Transient deposition by diffusion and settling from a still bath

1. Premises and result

A horizontal wafer faces upward into a still liquid that holds identical spherical particles. The height z is that of a particle centre, measured upward from the plane the centre occupies when the particle touches the wafer. The premises are:

(a) The liquid is at rest and isothermal, and the column is unbounded above the wafer.
(b) The suspension is dilute, so particles move independently. Each has a diffusion coefficient D > 0 and a downward settling speed v > 0, both the same at every height z > 0.
(c) At t = 0 the number concentration is c₀ at every z > 0.
(d) The wafer collects perfectly: a particle that reaches z = 0 is removed from suspension and stays on the surface. Hence c(0,t) = 0 for t > 0.
(e) The concentration stays bounded.

Let J(t) be the number of particles deposited per unit area and unit time. These premises give

J(t) = c₀ { √(D/(πt)) exp(−v²t/(4D)) + (v/2)[1 + erf(v√t/(2√D))] }.  (1)

Here erf x = (2/√π) ∫₀ˣ exp(−q²) dq and erfc x = 1 − erf x.

2. Transport equation

Let j be the number flux counted positive downward. Diffusion carries particles toward lower concentration and contributes D ∂c/∂z to j. Settling contributes vc. Thus

j = D ∂c/∂z + vc.  (2)

A thin layer between z and z + dz gains j(z + dz) through its top and loses j(z) through its bottom, per unit area and time. Conservation of particles therefore gives ∂c/∂t = ∂j/∂z, or

∂c/∂t = D ∂²c/∂z² + v ∂c/∂z.  (3)

At the wafer c = 0, so the settling term in (2) vanishes there and

J(t) = D (∂c/∂z) at z = 0.  (4)

Settling still acts on J, because it shapes the concentration gradient.

3. Removing the drift term

Write c(z,t) = exp(−αz − βt) u(z,t) with constants α and β. Then

∂c/∂t = exp(−αz − βt)(∂u/∂t − βu),
∂c/∂z = exp(−αz − βt)(∂u/∂z − αu),
∂²c/∂z² = exp(−αz − βt)(∂²u/∂z² − 2α ∂u/∂z + α²u).

Insertion in (3) and division by the exponential give

∂u/∂t = D ∂²u/∂z² + (v − 2Dα) ∂u/∂z + (β + Dα² − vα) u.

The last two terms vanish for

α = v/(2D),  β = vα − Dα² = v²/(4D).  (5)

The function u then obeys the diffusion equation ∂u/∂t = D ∂²u/∂z², with u(0,t) = 0 for t > 0 and u(z,0) = c₀ exp(αz) for z > 0.

4. Reflection at the wafer

Extend u to negative z as an odd function, u(−z,t) = −u(z,t). Since u vanishes at z = 0, the reflection principle for the diffusion equation ensures that the extended function solves the same equation on the whole line for t > 0.

Let K(y,τ) = exp(−y²/(4Dτ))/√(4πDτ). If |c| ≤ M, the extended function satisfies |u(y,s)| ≤ M exp(|α||y| + βs). This growth lies within the class for which Tychonoff's theorem guarantees a unique solution of the initial-value problem. For 0 < s < t, therefore,

u(z,t) = ∫ K(z − y, t − s) u(y,s) dy, taken over all real y.

Now let s → 0. For s < t/2 the integrand is bounded by an integrable function, because the Gaussian outweighs the exponential growth. Dominated convergence permits the initial values to be inserted under the integral. The jump at y = 0 is a single point and contributes nothing. Combining the contributions of y and −y gives

u(z,t) = c₀ ∫₀^∞ exp(αy) [K(z − y,t) − K(z + y,t)] dy.  (6)

This argument also establishes uniqueness: every bounded solution of the stated problem must equal (6) after the factor exp(−αz − βt) is restored.

5. Evaluating the integral

Both parts of (6) have the form

I(x) = ∫₀^∞ exp(αy) K(y − x,t) dy,

with x = z in the first part and x = −z in the second. Completing the square in the exponent gives

αy − (y − x)²/(4Dt) = αx + α²Dt − (y − x − 2αDt)²/(4Dt).

By (5), 2αDt = vt and α²Dt = βt. The substitution q = (y − x − vt)/(2√(Dt)) turns the remaining Gaussian integral into

(1/√π) ∫ exp(−q²) dq, from q = −(x + vt)/(2√(Dt)) to ∞,

which equals one half of 1 + erf((x + vt)/(2√(Dt))). Consequently

I(x) = ½ exp(αx + βt) [1 + erf((x + vt)/(2√(Dt)))].  (7)

Since u = c₀[I(z) − I(−z)], multiplication by exp(−αz − βt) yields

c(z,t) = (c₀/2) { 1 + erf((z + vt)/(2√(Dt))) − exp(−vz/D) [1 + erf((vt − z)/(2√(Dt)))] }.  (8)

The conditions can be read off directly. At z = 0 the two terms cancel. For fixed z > 0 and t → 0, the first error function tends to 1 and the second to −1, so c → c₀. The bracket in (6) is positive for z > 0, which gives c ≥ 0. The subtracted term in (8) is nonnegative and the first term is at most c₀, which gives c ≤ c₀. The solution is therefore bounded, as premise (e) requires.

6. Flux at the wafer

Define the dimensionless variable

a = v√t/(2√D), so that a² = v²t/(4D).  (9)

The derivative of erf x is (2/√π) exp(−x²). At z = 0, the first error function in (8) has the derivative exp(−a²)/√(πDt) with respect to z. The second has the derivative −exp(−a²)/√(πDt), and the minus sign in front of it makes its contribution positive. Differentiation of exp(−vz/D) supplies (v/D)(1 + erf a). Altogether,

(∂c/∂z) at z = 0 = (c₀/2) [2 exp(−a²)/√(πDt) + (v/D)(1 + erf a)].

Multiplication by D, as (4) requires, gives (1).

The sign of v was not used in Sections 3 to 6. Equation (1) with v replaced by −v therefore describes a wafer that faces downward into a liquid unbounded below it, with z measured from the wafer into the liquid. Since erf is odd and the first term of (1) is even in v,

J(upward-facing) − J(downward-facing) = c₀v  (10)

at every t > 0. From here on v is again positive and the wafer faces upward.

7. Early flux, late flux and crossover

In terms of a, equation (1) reads J = c₀v φ(a), with

φ(a) = exp(−a²)/(2√π a) + ½(1 + erf a).  (11)

For small a, use exp(−a²) = 1 − a² + … and erf a = 2a/√π + …. Then

φ(a) = 1/(2√π a) + ½ + a/(2√π) + …,

and the first two terms give

J ≈ c₀√(D/(πt)) + c₀v/2.  (12)

The leading term is the flux for pure diffusion. The first correction contains half the settling speed.

To follow the flux at later times, differentiate (11):

dφ/da = −exp(−a²)/(2√π a²) − exp(−a²)/√π + exp(−a²)/√π = −exp(−a²)/(2√π a²).

The derivative is negative, so the flux falls steadily with time. Since φ → 1 as a → ∞, integration from a to infinity gives

φ(a) − 1 = (1/(2√π)) ∫ₐ^∞ exp(−q²)/q² dq.

In this integral 1/q² = q/q³ ≤ q/a³, and the integral of q exp(−q²) from a to infinity is ½ exp(−a²). Therefore

0 < φ(a) − 1 < exp(−a²)/(4√π a³).  (13)

The flux approaches c₀v from above, and its excess is bounded by a Gaussian factor in a, which is an exponential in time.

Two times characterise the change of regime. The early law c₀√(D/(πt)) and the late law c₀v intersect at

t₁ = D/(πv²).  (14)

The second time is that at which the settling distance vt equals the diffusion length √(4Dt):

t₂ = 4D/v² = 4πt₁.  (15)

It corresponds to a = 1. The crossover is thus centred on t₁ in the sense of intersecting limiting laws, while t₂ marks a flux that exceeds its steady value by 2.5 percent.

The full flux (11) is compared with the early law c₀√(D/(πt)), the two-term form (12) and the late law c₀v, all divided by c₀v and plotted against t/t₂; in these variables no other parameter remains. At t₁, where the limiting laws intersect, the full flux is still 1.58 times c₀v. The two-term form follows it closely up to about this time, but later falls below the steady value, which the full flux approaches from above.

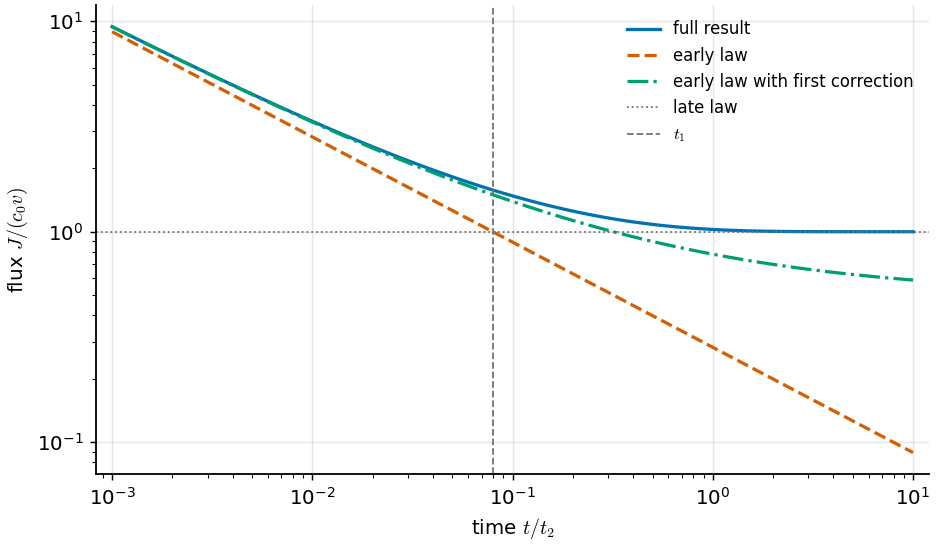

8. Accumulated deposit

Let N(t) be the number of particles deposited per unit area up to time t. From (9), t = 4Da²/v² and dt = (8Da/v²) da. Writing b for the integration variable,

N = (8c₀D/v) ∫₀ᵃ b φ(b) db = (c₀D/v) ∫₀ᵃ [4 exp(−b²)/√π + 4b(1 + erf b)] db.

The first term integrates to 2 erf a, and 4b integrates to 2a². Integration by parts handles the rest:

4 ∫₀ᵃ b erf b db = 2a² erf a − (4/√π) ∫₀ᵃ b² exp(−b²) db
= 2a² erf a + 2a exp(−a²)/√π − erf a.

The sum is

N(t) = (c₀D/v) [erf a + 2a²(1 + erf a) + 2a exp(−a²)/√π].  (16)

For small a the bracket tends to 4a/√π, so N ≈ 2c₀√(Dt/π). The flux diverges as t → 0, but the accumulated deposit remains finite. For large a the bracket tends to 1 + 4a², so

N ≈ c₀vt + c₀D/v.  (17)

The constant c₀D/v is the lasting contribution of the initial diffusive transient.

A particle balance confirms this constant. Far above the wafer the downward flux is c₀v. Integrating ∂c/∂t = ∂j/∂z over the column shows that the deficit ∫₀^∞ (c₀ − c) dz grows at the rate J − c₀v. It starts from zero, so

N(t) − c₀vt = ∫₀^∞ (c₀ − c) dz.  (18)

As t → ∞ at fixed z, equation (8) tends to c₀[1 − exp(−vz/D)]. The deficit of this steady profile is c₀ ∫₀^∞ exp(−vz/D) dz = c₀D/v, in agreement with (17).

Values of the two dimensionless functions follow from (11) and (16):

t/t₂ | J/(c₀v) | Nv/(c₀D)
1/100 | 3.3491 | 0.2464
1/(4π) | 1.5785 | 0.8125
1 | 1.0251 | 4.9432
4 | 1.0002 | 16.9992

9. Numerical illustration: silica particles above an alumina-coated wafer

Consider silica spheres of diameter d = 100 nm in water at T = 298 K. The alumina-coated wafer is modelled as the perfect collector of premise (d). The model uses an assumed density difference Δρ = 1000 kg/m³ between particle and liquid and an assumed viscosity η = 0.001 Pa s. The gravitational acceleration is g = 9.81 m/s², the initial concentration is c₀ = 10⁶ cm⁻³ and the exposure lasts t = 600 s.

With Stokes drag 3πηd times speed, the balance against the buoyant weight πd³Δρg/6 gives

v = Δρ g d²/(18η) = 5.45 nm/s.

The Stokes–Einstein relation, with k_B the Boltzmann constant, gives

D = k_BT/(3πηd) = 4.37 × 10⁻¹² m²/s.

The two characteristic times are t₁ = 4.68 × 10⁴ s and t₂ = 5.88 × 10⁵ s. The exposure is shorter than t₁, and (9) gives a = 0.0319.

At the end of the exposure, the first term of (1) contributes 4.81 cm⁻² s⁻¹ and the second 0.282 cm⁻² s⁻¹. Their sum is

J = 5.09 cm⁻² s⁻¹.

Equation (16) gives the accumulated deposit

N = 5940 cm⁻².

Settling alone would give c₀vt = 327 cm⁻². In this model the deposit is therefore 18.2 times the settling estimate, and the diffusive transient supplies most of the particles on the wafer.